# Capture by a disc on an anisotropic surface: what if the rim does not absorb perfectly?

## 1. Result and premises

Adatoms diffuse on a flat surface with principal coefficients $D_x$ and $D_y$. A defect, modelled as a disc of radius $R$, captures them irreversibly.

Notation:

- $c(x,y)$: adatoms per area. $J$: adatoms captured per time.
- $\bar D=\sqrt{D_xD_y}$, $\;s=(D_x/D_y)^{1/4}$.
- Rescaled coordinates: $X=x/s$, $Y=sy$. Areas are unchanged.
- $\theta$: polar angle on the physical rim, from the $x$ axis. $\langle\cdot\rangle$: average over $\theta$.
- $K=J/c_L$: capture coefficient, with $c=c_L$ held on a surrounding source curve.

Premises: steady state, independent adatoms, no deposition or desorption between rim and source, and $c=0$ on the rim. Then

$$K_0=\frac{2\pi\bar D}{\Lambda},\qquad \Lambda=\ln\frac{L}{R_e},\qquad R_e=\frac R2\left(s+\frac1s\right).$$

Here $L$ is the mean of the two semi-axes of the source curve in rescaled coordinates. That curve is an ellipse confocal with the rescaled rim, and it tends to a circle of radius $L$ as $L/R_e\to\infty$.

**Assumption examined:** $c=0$ on the rim, so that every adatom reaching the defect is captured at once. It is replaced by a finite attachment velocity $\kappa(\theta)$:

$$j(\theta)=\kappa(\theta)\,c \quad\text{on the rim},$$

with $j$ the captured flux per rim length. Perfect absorption is the limit $\kappa\to\infty$.

## 2. Where the assumption enters

**Rescale.** Since $D_x/s^2=D_ys^2=\bar D$,

$$D_x\partial_x^2c+D_y\partial_y^2c=\bar D\,(\partial_X^2+\partial_Y^2)\,c=0 .$$

The circular rim becomes an ellipse with semi-axes $R/s$ and $Rs$.

**Map the ellipse to a circle.** Put

$$X+iY=R_e\left(\zeta+\frac m\zeta\right),\qquad \zeta=\rho e^{i\varphi},\qquad m=\frac{1-s^2}{1+s^2}.$$

- $R_e(1+m)=R/s$ and $R_e(1-m)=Rs$, so $\rho=1$ is the rim.
- On the rim $x=R\cos\varphi$ and $y=R\sin\varphi$, so $\varphi=\theta$ there.
- Two points with the same image need $\zeta_1\zeta_2=m$. This is impossible for $\rho\ge1$, because $|m|<1$. The map is one-to-one and conformal outside the rim.
- The source curve is $\rho=L/R_e$.

Hence $c$ is harmonic in the $\zeta$ plane, between two concentric circles.

**Translate the flux.** At $\rho=1$,

$$\partial_\rho X=Rs\cos\theta,\qquad \partial_\rho Y=\frac Rs\sin\theta .$$

With $\partial_Xc=s\,\partial_xc$ and $\partial_Yc=s^{-1}\partial_yc$,

$$\bar D\,\partial_\rho c=R\left(D_x\cos\theta\,\partial_xc+D_y\sin\theta\,\partial_yc\right)=R\,j(\theta).$$

This identity holds for any smooth $c$. It carries the local flux, not just its total.

**Use the assumption.** With $c=0$ at $\rho=1$ the solution is $c=c_L\ln\rho/\Lambda$. Its rim flux is

$$j=\frac{\bar D c_L}{R\Lambda},$$

and integration over the rim length $2\pi R$ gives $K_0$. Here, and at no earlier step, the perfect rim is used.

By-product: a perfectly absorbing disc receives the same flux on every part of its rim, whatever the ratio $D_x/D_y$.

## 3. Uniform finite attachment

Define the dimensionless rim resistance

$$\beta(\theta)=\frac{\bar D}{R\,\kappa(\theta)} .$$

The flux identity turns the rim law into

$$c=\beta\,\partial_\rho c\qquad(\rho=1).$$

For constant $\beta$, the solution with $c=c_L$ at the source is

$$c=c_L\,\frac{\beta+\ln\rho}{\beta+\Lambda},\qquad K=\frac{2\pi\bar D}{\Lambda+\beta}.$$

Diffusion and attachment act as resistances in series. To first order in $\beta$,

$$K=K_0\left(1-\frac\beta\Lambda+\dots\right).$$

## 4. Attachment that varies around the rim

If hops along $x$ and $y$ have different rates, $\kappa$ can depend on $\theta$. Take $\beta$ mirror-symmetric in both axes:

$$\beta(\theta)=\langle\beta\rangle+\sum_n\beta_n\cos n\theta,\qquad n=2,4,\dots$$

Write the rim gradient as

$$u(\theta)=\partial_\rho c\big|_{\rho=1}=\bar u+\sum_nu_n\cos n\theta .$$

Then $J=2\pi\bar D\bar u$. With $W=c_L/\bar u$,

$$K=\frac{2\pi\bar D}{W}.$$

**Solve between the circles.** The harmonic function with this gradient and with $c=c_L$ at the source is

$$c=c_L-\bar u(\Lambda-\ln\rho)-\sum_n\frac{u_n}{n}\,\frac{\sinh[n(\Lambda-\ln\rho)]}{\cosh n\Lambda}\cos n\varphi .$$

At $\rho=1$ the rim law reads

$$c_L-\bar u\Lambda=\beta u+\sum_n\frac{\tanh n\Lambda}{n}\,u_n\cos n\theta. \tag{A}$$

**First correction.** The average of (A) gives

$$W=\Lambda+\frac{\langle\beta u\rangle}{\bar u}.$$

As $\beta\to0$ the flux is uniform, so $u=\bar u+O(\beta)$ and

$$\boxed{\,W=\Lambda+\langle\beta\rangle+O(\beta^2),\qquad \frac{K}{K_0}=1-\frac{\langle\beta\rangle}{\Lambda}+O(\beta^2)\,}$$

The mean is taken of $1/\kappa$, not of $\kappa$. It is unweighted because the perfect rim receives uniform flux.

**Second order.** Component $n$ of (A) gives

$$u_n=-n\coth(n\Lambda)\,\beta_n\bar u$$

to leading order. Inserted in the average,

$$W=\Lambda+\langle\beta\rangle-\frac12\sum_nn\coth(n\Lambda)\,\beta_n^2+O(\beta^3).$$

The flux shifts towards the rim parts with low resistance, and this lowers $W$.

**Bounds without small $\beta$.** Normalise $\bar u=1$, multiply (A) by $u$ and average:

$$W-\Lambda=\mathcal F[u],\qquad \mathcal F[u]=\langle\beta u^2\rangle+\frac12\sum_n\frac{\tanh n\Lambda}{n}\,u_n^2 .$$

Add to $u$ a change $w$ with $\langle w\rangle=0$. The right side of (A) is constant on the rim, so the term linear in $w$ vanishes. What remains is $\mathcal F[w]\ge0$. The true flux therefore minimises $\mathcal F$ at fixed mean.

- Trial flux $u=1$: $\;W-\Lambda\le\langle\beta\rangle$.
- Drop the non-negative sum and use the Cauchy–Schwarz inequality, $1=\langle u\rangle^2\le\langle\beta u^2\rangle\langle1/\beta\rangle$: $\;W-\Lambda\ge1/\langle1/\beta\rangle$.

Together,

$$\frac{1}{\langle1/\beta\rangle}\le W-\Lambda\le\langle\beta\rangle .$$

For constant $\beta$ both bounds coincide and return Section 3. The fractional loss $1-K/K_0=(W-\Lambda)/W$ is at most $\langle\beta\rangle/(\Lambda+\langle\beta\rangle)$. The first correction $\langle\beta\rangle/\Lambda$ thus never understates the loss.

## 5. A rim law for hopping adatoms

Model: adatoms hop by a distance $a$ along $x$ or $y$, with rates $\Gamma_x$ and $\Gamma_y$ in each sense. Then $D_x=a^2\Gamma_x$ and $D_y=a^2\Gamma_y$. The last hop onto the defect has an extra barrier $\Delta E$, and captured adatoms do not return.

Consider a rim face normal to $x$. Let $c_1$ be the density on the last sites before the defect, at distance $a$ from it. The captured flux is

$$j_x=a\Gamma_xe^{-\Delta E/k_BT}c_1=\frac{D_x}{a}e^{-\Delta E/k_BT}c_1 .$$

Linear extrapolation to the rim gives $c_1=c+aj_x/D_x$. Eliminate $c_1$:

$$j_x=\frac{D_x}{a\,g}\,c,\qquad g=e^{\Delta E/k_BT}-1 .$$

At $\Delta E=0$ this gives $c=0$, the perfect rim. Faces normal to $y$ follow with $D_y$.

A rim element $d\ell$ at angle $\theta$ exposes lengths $|\cos\theta|\,d\ell$ and $|\sin\theta|\,d\ell$ of the two faces. Let both draw on the same local rim density; this is part of the model. Then

$$\kappa(\theta)=\frac{D_x|\cos\theta|+D_y|\sin\theta|}{a\,g},\qquad
\beta(\theta)=\frac{a\,g}{R}\,\frac{\bar D}{D_x|\cos\theta|+D_y|\sin\theta|}.$$

With $H=\sqrt{D_x^2+D_y^2}$, the denominator in the first quadrant is $H\cos(\theta-\theta_0)$, where $\tan\theta_0=D_y/D_x$. Integration of the secant gives

$$\langle\beta\rangle=\frac{a\,g}{R}\,\frac{2\bar D}{\pi H}\ln\frac{(H+D_x)(H+D_y)}{D_xD_y}.$$

For the other bound, $\langle|\cos\theta|\rangle=\langle|\sin\theta|\rangle=2/\pi$, so

$$\frac1{\langle1/\beta\rangle}=\frac{a\,g}{R}\,\frac{\pi\bar D}{2(D_x+D_y)} .$$

A hop prefactor common to both directions cancels from $\beta$.

## 6. Size for Si adatoms at a defect on Si(100)

The numbers belong to a model of this setting, not to the measured surface.

**Conditions:** $T=700$ K, $R=5$ nm, $L=100$ nm.

**Assumed parameters:** hop length $a=0.4$ nm; hop prefactor 10¹³ s⁻¹; hop barriers 0.6 eV along $x$ and 0.75 eV along $y$; extra rim barriers $\Delta E$ of 0.05 eV, 0.1 eV and 0.15 eV.

**Perfect rim:**

- $D_x/D_y=12.0$ and $\bar D=2.21 \times 10^{-7}$ cm²/s.
- $R_e=6.00$ nm and $\Lambda=2.81$.
- $K_0=4.93 \times 10^{-7}$ cm²/s.
- In physical coordinates the source curve has semi-axes 186 nm along $x$ and 53.8 nm along $y$.

**Finite attachment:** the loss is $1-K/K_0$. The column "solved" comes from (A) with 40 even cosine terms, the constant included, imposed at as many equally spaced midpoint angles in one quadrant.

| $\Delta E$ (eV) | $\langle\beta\rangle$ | first correction $\langle\beta\rangle/\Lambda$ (%) | lower bound on loss (%) | loss, solved (%) | upper bound on loss (%) |
|---|---|---|---|---|---|
| 0.05 | 0.0617 | 2.19 | 1.51 | 1.9 | 2.15 |
| 0.1 | 0.203 | 7.21 | 4.81 | 5.7 | 6.73 |
| 0.15 | 0.527 | 18.7 | 11.6 | 13 | 15.8 |

**Role of the anisotropy.** The factor multiplying $ag/R$ in $\langle\beta\rangle$ is 0.597 here. For $D_x=D_y$ it is $(2\sqrt2/\pi)\ln(1+\sqrt2)=0.794$. At equal $ag/R$, the anisotropy of this model therefore reduces the mean rim resistance.

The bounds $1/\langle1/\beta\rangle\le W-\Lambda\le\langle\beta\rangle$ of Section 4, converted to bounds on the loss, are plotted against $\Delta E$ together with the first correction and the three solved values, at $T=700$ K, $R=5$ nm, $L=100$ nm and the hop parameters above. The solved losses lie between the bounds. The first correction stays close to the upper bound at small $\Delta E$ and rises increasingly above it as the barrier grows.

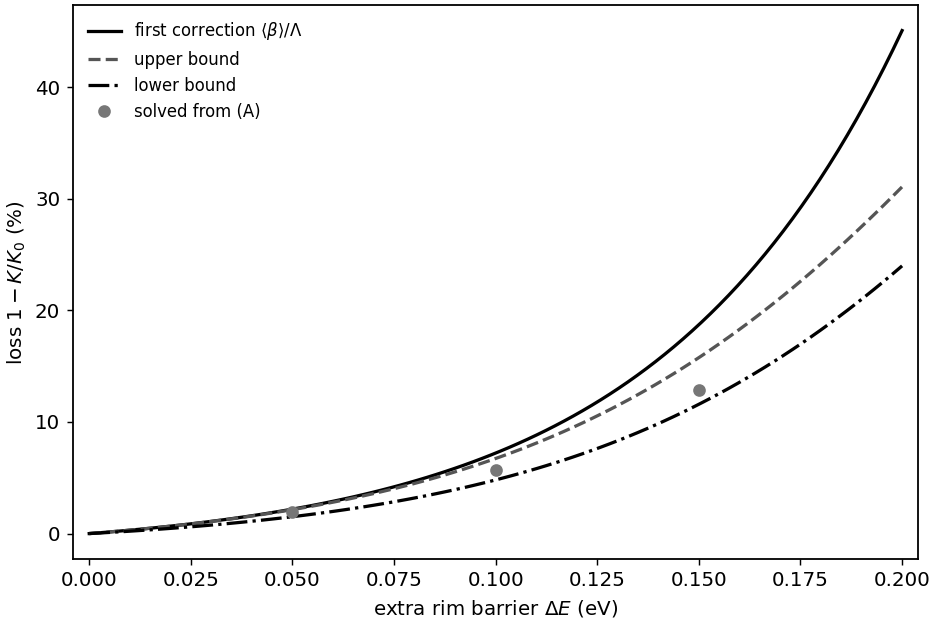

**Where the adatoms enter.** Consider the two rim quarters centred on the $x$ axis. With a perfect rim they take one half of $J$. At $\Delta E=0.1$ eV they take 55 %. Attachment there uses mainly the faster $x$ hops, and the flux shifts accordingly.

**Apparent radius.** Since $W=\ln(L/R_e)+(W-\Lambda)$, an analysis that assumes a perfect rim and knows $\bar D$, $s$ and $L$ assigns the defect the radius

$$R_{\rm app}=R\,e^{-(W-\Lambda)} .$$

At $\Delta E=0.1$ eV this is 4.22 nm instead of 5 nm.

**A more distant source helps slowly.** $\langle\beta\rangle$ does not contain $L$, so the first correction falls as $1/\ln(L/R_e)$. To bring it down to $\epsilon=1$ % at $\Delta E=0.1$ eV, the formula asks for

$$L=R_e\,e^{\langle\beta\rangle/\epsilon},$$

which is 3.93 m.

**Shape of the source curve.** Let the source instead be a circle of radius $L$ in rescaled coordinates, with a perfect rim. The circle lies between two confocal ellipses whose mean semi-axes are

$$L_\mp=\frac12\left(L+\sqrt{L^2\mp4|m|R_e^2}\right).$$

By the maximum principle, moving the source outward at fixed $c_L$ lowers $c$ inside and hence lowers $K$. The circle's $K$ therefore lies between the values for $L_+$ and $L_-$. These differ by 0.14 % of $K_0$, less than the first correction in every row of the table.

## 7. Summary

- The perfect rim enters as the boundary value $c=0$ at $\rho=1$, after the anisotropy has been mapped away.
- A finite attachment velocity replaces $\Lambda$ by $\Lambda+\langle\beta\rangle$ to first order, with $\langle\beta\rangle=(\bar D/R)\langle1/\kappa\rangle$.
- For constant $\kappa$ this replacement holds at any $\beta$. For varying $\kappa$ it gives a lower bound on $K$.
- In the model with $\Delta E=0.1$ eV, the first correction lowers $K$ by 7.21 %.